\section*{Largest uniform plating current in a cylindrical via}

A cylindrical via of radius $R$ and depth $L$ is filled with a copper electrolyte. Copper enters at the mouth and is deposited on the sidewall and the floor. The goal is the uniform current density at which the mean copper concentration on the floor falls to zero.

\subsection*{Premises and conventions}

The coordinate $z$ runs from the mouth, $z=0$, down to the floor, $z=L$, and $r$ is the distance from the axis. The current density $i>0$ is the magnitude of the cathodic current per unit area of metal surface.

\begin{enumerate}
\item The sidewall and the floor carry the same current density $i$ everywhere.
\item All of this current reduces copper ions, with $n$ electrons per ion. The surface therefore consumes $i/(nF)$ moles of copper per unit area and time, where $F$ is the Faraday constant.
\item Copper moves by diffusion alone, with constant diffusion coefficient $D$. The liquid is at rest, and migration of copper ions in the electric field is left out.
\item The concentration $c(r,z)$ is steady, the via shape is held fixed, and no reaction in the liquid produces or removes copper.
\item The mean concentration over the mouth is $c_0$.
\end{enumerate}

The mean over a cross-section is
\begin{equation}
\bar c(z)=\frac{2}{R^2}\int_0^R c(r,z)\,r\,dr ,\qquad \bar c(0)=c_0 .
\end{equation}

\subsection*{Step 1: how much copper must pass depth $z$?}

\textbf{Pause and predict.} Consider the liquid between depth $z$ and the floor. Which metal surfaces draw copper from it, and what is their total area?

The surfaces are the remaining sidewall, of area $2\pi R(L-z)$, and the floor, of area $\pi R^2$. Multiplying their sum by the consumption per unit area gives
\begin{equation}
\dot N(z)=\frac{i}{nF}\left[2\pi R(L-z)+\pi R^2\right].
\end{equation}
In the steady state the copper content of this liquid does not change. The same amount $\dot N(z)$ must therefore enter through the cross-section at $z$.

\subsection*{Step 2: connect supply with the concentration gradient}

\textbf{Pause and predict.} Copper travels towards larger $z$. What sign must $d\bar c/dz$ have?

Fick's first law gives the downward flux density as $-D\,\partial c/\partial z$. Integrating it over the cross-section, whose radius does not depend on $z$, yields
\begin{equation}
\int_0^R\left(-D\frac{\partial c}{\partial z}\right)2\pi r\,dr
=-\pi R^2D\,\frac{d\bar c}{dz}.
\end{equation}
Setting this equal to $\dot N(z)$ and dividing by $\pi R^2D$ gives
\begin{equation}
\frac{d\bar c}{dz}=-g\left[\frac{2(L-z)}{R}+1\right],
\qquad g=\frac{i}{nFD}.
\end{equation}
The bracket is positive for $0\le z\le L$, so the gradient is negative. The mean concentration falls all the way down and is lowest at the floor. No assumption of a flat radial profile has entered.

\subsection*{Step 3: integrate from the mouth}

\textbf{Pause and predict.} The gradient is linear in $z$. What kind of curve is $\bar c(z)$?

It is a parabola. Integration from $0$ to $z$, with $\bar c(0)=c_0$, gives
\begin{equation}
\bar c(z)=c_0-g\left[\frac{2Lz-z^2}{R}+z\right].
\end{equation}
At the floor, $2Lz-z^2$ becomes $L^2$, and therefore
\begin{equation}
\bar c(L)=c_0-\frac{i}{nFD}\left(\frac{L^2}{R}+L\right).
\end{equation}
The term $L^2/R$ comes from copper consumed by the sidewall. The term $L$ comes from copper that travels the full depth to the floor.

\subsection*{Step 4: impose the depletion condition}

\textbf{Pause and predict.} A concentration cannot be negative. What does this demand of $\bar c(L)$?

A mean of non-negative values is non-negative, so $\bar c(L)\ge 0$. Solving this inequality for $i$ gives $i\le i_{\max}$ with
\begin{equation}
\boxed{\,i_{\max}=\frac{nFDc_0}{L^2/R+L}\,}
\end{equation}
At $i=i_{\max}$ the mean concentration on the floor is zero. This upper limit holds for every radial profile at the mouth whose mean is $c_0$.

\textbf{Check yourself.} Halve both $R$ and $L$. What happens to $i_{\max}$? Both terms in the denominator halve, so $i_{\max}$ doubles.

\textbf{Check yourself again.} Suppose the sidewall were inert and the floor alone consumed copper. The term $L^2/R$ would vanish and the limit would be $nFDc_0/L$. This exceeds $i_{\max}$ by the factor $1+L/R$.

\subsection*{Step 5: find the first point to run out}

\textbf{Pause and predict.} Copper also has to move sideways to reach the wall. Is the floor concentration higher on the axis or at the corner?

Write the local concentration as $c(r,z)=\bar c(z)+h(r)$, where $h$ has zero mean over the cross-section. This form describes a via whose mouth profile is $c_0+h(r)$, which is taken as a further premise in this step. Steady diffusion requires Laplace's equation,
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{dh}{dr}\right)+\frac{d^2\bar c}{dz^2}=0,
\qquad \frac{d^2\bar c}{dz^2}=\frac{2g}{R}.
\end{equation}
One integration, with a finite gradient on the axis, gives $dh/dr=-gr/R$. A second integration, with the constant fixed by the zero mean, gives
\begin{equation}
h(r)=g\left(\frac{R}{4}-\frac{r^2}{2R}\right).
\end{equation}
Both surface conditions are met. At the wall, $-D\,dh/dr=Dg=i/(nF)$. At the floor, $-D\,d\bar c/dz=Dg=i/(nF)$.

The concentration decreases with $r$ and with $z$, so its minimum lies at the corner $r=R$, $z=L$. There $h(R)=-gR/4$, and
\begin{equation}
c(R,L)=c_0-\frac{i}{nFD}\left(\frac{L^2}{R}+L+\frac{R}{4}\right).
\end{equation}
For this mouth profile the corner reaches zero at
\begin{equation}
i_{\mathrm{corner}}=\frac{nFDc_0}{L^2/R+L+R/4}.
\end{equation}
This is the largest uniform current density that keeps the concentration non-negative at every point. It lies below $i_{\max}$ by the fraction
\begin{equation}
\frac{i_{\max}-i_{\mathrm{corner}}}{i_{\max}}=\frac{R/4}{L^2/R+L+R/4}.
\end{equation}

\subsection*{Numerical illustration}

Take a via of diameter 10 $\mu$m and depth 100 $\mu$m. The electrolyte at its mouth is 1 M copper methanesulfonate, modelled as fully dissociated, so that $c_0=$ 1000 mol\,m$^{-3}$ of Cu$^{2+}$ and $n=2$. The diffusion coefficient is an assumed parameter of the model, $D=$ 500 $\mu$m$^2$\,s$^{-1}$.

\textbf{Pause and predict.} Which length goes into the formula for $R$?

It is half the diameter, $R=$ 5 $\mu$m. The sidewall term is then $L^2/R=$ 2 mm and the floor term is $L=$ 0.100 mm. Their sum is 2.10 mm, and
\begin{equation}
i_{\max}=\frac{nFDc_0}{L^2/R+L}.
\end{equation}
This evaluates to 45.9 A\,m$^{-2}$, or 4.59 mA\,cm$^{-2}$.

At this current density the sidewall term lowers the mean floor concentration by 952 mol\,m$^{-3}$ and the floor term lowers it by 47.6 mol\,m$^{-3}$. Together they use up the whole of $c_0$. With the mouth profile of Step 5, the corner reaches zero at a current density lower by 0.059\,\%. These current densities are results of the model with its assumed $D$.

The limiting current density is plotted against the via depth $L$ on logarithmic axes, with $R=$ 5 $\mu$m, $c_0=$ 1000 mol\,m$^{-3}$, $n=2$ and $D=$ 500 $\mu$m$^2$\,s$^{-1}$ held fixed. In shallow vias $i_{\max}$ approaches the limit for an inert sidewall, while $i_{\mathrm{corner}}$ stays clearly below it. Beyond $L=R$ the sidewall term dominates: $i_{\max}$ and $i_{\mathrm{corner}}$ merge and fall more steeply with depth than the inert-sidewall limit.

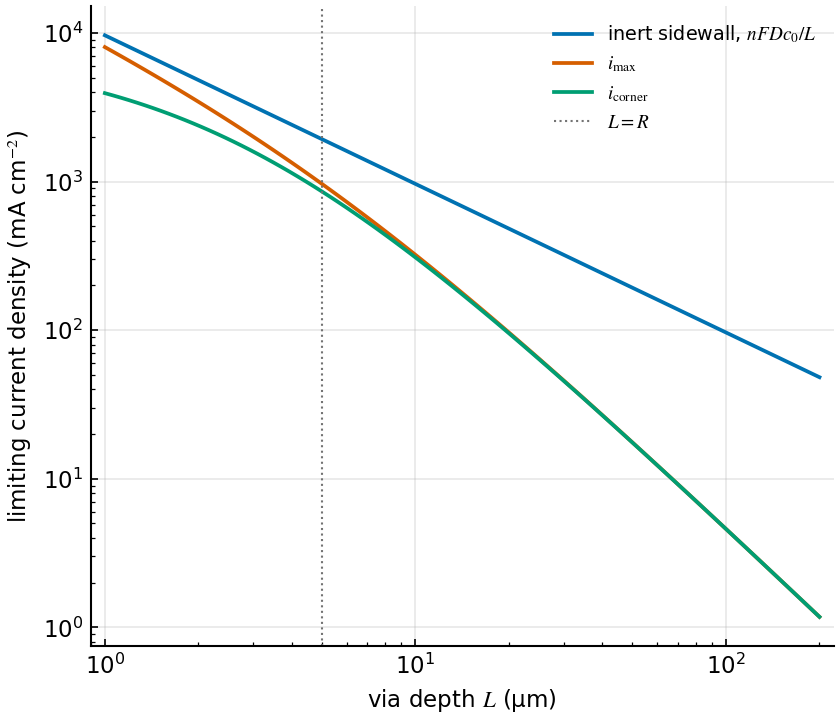

